## Tracer diffusion of a lone adsorbate

The tracer diffusion coefficient of an adsorbate measures how fast the mean square displacement of a tagged particle grows. For a single particle hopping between equivalent surface sites, it follows from the hop length and the total hopping rate.

### Premises and conventions

1. One adsorbate moves on an unbounded planar net of equivalent sites. Each site has $z$ nearest neighbours at distance $l$, in directions separated by equal angles $2\pi/z$. The nets are square ($z=4$), triangular ($z=6$) and honeycomb ($z=3$).
2. The adsorbate hops to each nearest neighbour at the same constant rate $k$, independently of its earlier path. There are no longer hops. The **total** hopping rate, that of leaving a site in any direction, is
$$\Gamma = zk .$$
3. A hop takes no time, so the displacement $\mathbf R(t)$ from the starting site is the sum of the hop vectors completed by time $t$.

The tracer diffusion coefficient in two dimensions is defined by
$$D=\lim_{t\to\infty}\frac{\langle|\mathbf R(t)|^2\rangle}{4t}.$$
The factor 4 matches Fick's equation $\partial c/\partial t=D\nabla^2c$. For a normalised, localised density $c$, two integrations by parts give
$$\frac{d}{dt}\int r^2c\,d^2r=D\int c\,\nabla^2r^2\,d^2r=4D,$$
because $\nabla^2(x^2+y^2)=4$.

### Step 1: moments of one hop

Let the hop vectors available at a site be $\mathbf a_j$, with $j=0,\dots,z-1$. Write their components as one complex number,
$$w_j=a_{j,x}+i\,a_{j,y}=l\,e^{i(\theta+2\pi j/z)},$$
where $\theta$ fixes the orientation. On the square and triangular nets $\theta$ is the same at all sites. On the honeycomb net it differs by $\pi$ between the two sublattices, since the hop vectors of one are the negatives of those of the other.

The geometric series gives
$$\sum_j w_j=l\,e^{i\theta}\,\frac{1-e^{2\pi i}}{1-e^{2\pi i/z}}=0,\qquad
\sum_j w_j^2=l^2e^{2i\theta}\,\frac{1-e^{4\pi i}}{1-e^{4\pi i/z}}=0 .$$
The second denominator is nonzero because $z\ge3$. The first sum says that $\sum_j\mathbf a_j=0$. The real and imaginary parts of $w_j^2$ are $a_{j,x}^2-a_{j,y}^2$ and $2a_{j,x}a_{j,y}$. With $a_{j,x}^2+a_{j,y}^2=l^2$, the second sum therefore gives
$$\sum_j a_{j,\alpha}a_{j,\beta}=\frac{z l^2}{2}\,\delta_{\alpha\beta},\qquad \alpha,\beta\in\{x,y\}.$$
Both results hold for any $\theta$, and hence on both honeycomb sublattices.

### Step 2: waiting time and direction

The probability density that the adsorbate waits a time $\tau$ and then hops to neighbour $j$ is the rate $k$ times the probability that no hop has occurred before:
$$k\,e^{-zk\tau}=\frac1z\;\Gamma e^{-\Gamma\tau}.$$
This product shows that the direction is independent of the waiting time and that each neighbour is chosen with probability $1/z$. Since $\Gamma$ is the same at every site, the number of hops $N(t)$ is independent of the directions taken.

The probability $p_n(t)$ of $n$ hops by time $t$ obeys
$$\frac{dp_n}{dt}=\Gamma(p_{n-1}-p_n),\qquad p_{-1}=0,\qquad p_n(0)=\delta_{n0}.$$
Substitution confirms the solution $p_n=e^{-\Gamma t}(\Gamma t)^n/n!$. Its mean is
$$\langle N\rangle=e^{-\Gamma t}\sum_{n=1}^{\infty}\frac{(\Gamma t)^n}{(n-1)!}=\Gamma t .$$

### Step 3: displacement after a fixed number of hops

Let $\mathbf s_m$ be the vector of the $m$th hop. After $n$ hops,
$$|\mathbf R_n|^2=\sum_{m=1}^{n}|\mathbf s_m|^2+2\sum_{m<m'}\mathbf s_m\cdot\mathbf s_{m'} .$$
Each term of the first sum is $l^2$. For a cross term, first fix the path up to the hop $m'$. This fixes $\mathbf s_m$ and the site from which hop $m'$ starts. The mean of $\mathbf s_{m'}$ over its $z$ equally probable values is then zero by Step 1. Averaging over the earlier paths leaves
$$\langle\mathbf s_m\cdot\mathbf s_{m'}\rangle=0\quad(m<m'),\qquad \langle|\mathbf R_n|^2\rangle=n l^2 .$$

On the honeycomb net successive hop vectors are not identically distributed, because the sublattice alternates and with it the set of available vectors. The argument does not need identical distributions. It needs a zero mean for the next hop from whichever site has been reached, and this holds on both sublattices.

### Step 4: the diffusion coefficient

Since $N(t)$ is independent of the directions, averaging $nl^2$ over $p_n(t)$ gives
$$\langle|\mathbf R(t)|^2\rangle=l^2\langle N(t)\rangle=\Gamma l^2t .$$
The definition of $D$ then yields
$$\boxed{D=\frac{\Gamma l^2}{4}=\frac{zkl^2}{4}}$$

The same averaging applied to the components, with the second moments of Step 1, gives $\langle R_\alpha R_\beta\rangle=\tfrac12\Gamma l^2t\,\delta_{\alpha\beta}=2Dt\,\delta_{\alpha\beta}$. The mean square displacement is thus equal along every direction in the surface.

At equal $\Gamma$ and $l$ the three nets have the same $D$. Expressed through the rate $k$ to one neighbour, their coefficients differ:

| Net | $z$ | $\Gamma$ | $D$ |
|---|---|---|---|
| honeycomb | 3 | $3k$ | $\tfrac34kl^2$ |
| square | 4 | $4k$ | $kl^2$ |
| triangular | 6 | $6k$ | $\tfrac32kl^2$ |

### Check: decay of a long density wave

Fick's equation makes a wave $e^{i\mathbf q\cdot\mathbf r}$ decay at the rate $Dq^2$. The hopping model must give the same rate at small $q$.

On the square and triangular nets, the occupation probability obeys
$$\frac{dp(\mathbf r)}{dt}=k\sum_j\left[p(\mathbf r+\mathbf a_j)-p(\mathbf r)\right].$$
The hop vectors occur in opposite pairs, so the decay rate of the wave is
$$\lambda=k\sum_j\left[1-\cos(\mathbf q\cdot\mathbf a_j)\right]=\frac k2\sum_j(\mathbf q\cdot\mathbf a_j)^2+O(q^4)=\frac{\Gamma l^2}{4}q^2+O(q^4),$$
where the last equality uses the second moments of Step 1.

On the honeycomb net, let the wave have amplitudes $A$ and $B$ on the two sublattices, and let $\mathbf a_j$ point from an $A$ site to its neighbours. With $f=\sum_j e^{i\mathbf q\cdot\mathbf a_j}$,
$$\frac{dA}{dt}=k(fB-3A),\qquad \frac{dB}{dt}=k(f^*A-3B).$$
The two decay rates are $\lambda_\pm=k(3\pm|f|)$. The moments of Step 1 give $|f|=3-\tfrac34l^2q^2+O(q^4)$, and the slower rate is
$$\lambda_-=\tfrac34kl^2q^2+O(q^4)=\frac{\Gamma l^2}{4}q^2+O(q^4).$$
The faster rate tends to $6k=2\Gamma$ as $q\to0$. It describes the loss of an initial imbalance between the sublattices. The slow rate reproduces the boxed result on all three nets.

The decay rate of the wave, divided by $\Gamma$, is plotted against $ql$ for $\mathbf q$ along a hop vector, with the slower rate $\lambda_-$ taken for the honeycomb net. At small $ql$ the curves of the three nets merge with Fick's parabola $Dq^2/\Gamma=(ql)^2/4$. At larger $ql$ they separate and fall below it, so the nets differ only for waves that are not long compared with the hop length.

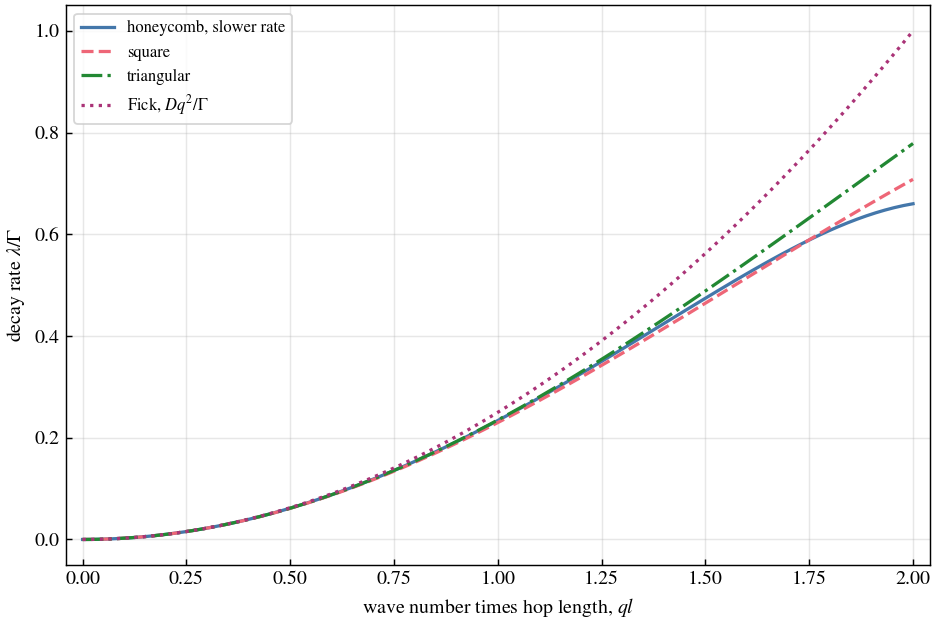

### Illustration: a model of CO on Cu(111)

Consider a model of CO on Cu(111) at a coverage low enough that each molecule is treated as alone. The (111) plane of a face-centred cubic crystal is a triangular net, and the model assumes one equivalent adsorption site per surface atom. Hence $z=6$. The assumed hop length is $l=$ 0.25 nm.

The rate to one neighbour is assumed to have the Arrhenius form $k=\nu\,e^{-E/k_{\mathrm B}T}$, where $k_{\mathrm B}$ is Boltzmann's constant. The assumed prefactor is $\nu=$ 1 × 10¹² s$^{-1}$ per neighbour, and the assumed barrier is $E=$ 100 meV. At $T=$ 100 K:

- The rate to one neighbour is $k=$ 9.12 × 10⁶ s$^{-1}$.
- The total hopping rate is $\Gamma=6k=$ 5.47 × 10⁷ s$^{-1}$.
- The tracer diffusion coefficient is $D=\Gamma l^2/4=$ 8.55 × 10⁻⁹ cm$^2$ s$^{-1}$.

During 1 ms the molecule makes on average $\Gamma t=$ 5.47 × 10⁴ hops. Its root mean square displacement is $\sqrt{4Dt}=$ 58.5 nm. These values are those of the model with its assumed hop length, prefactor and barrier.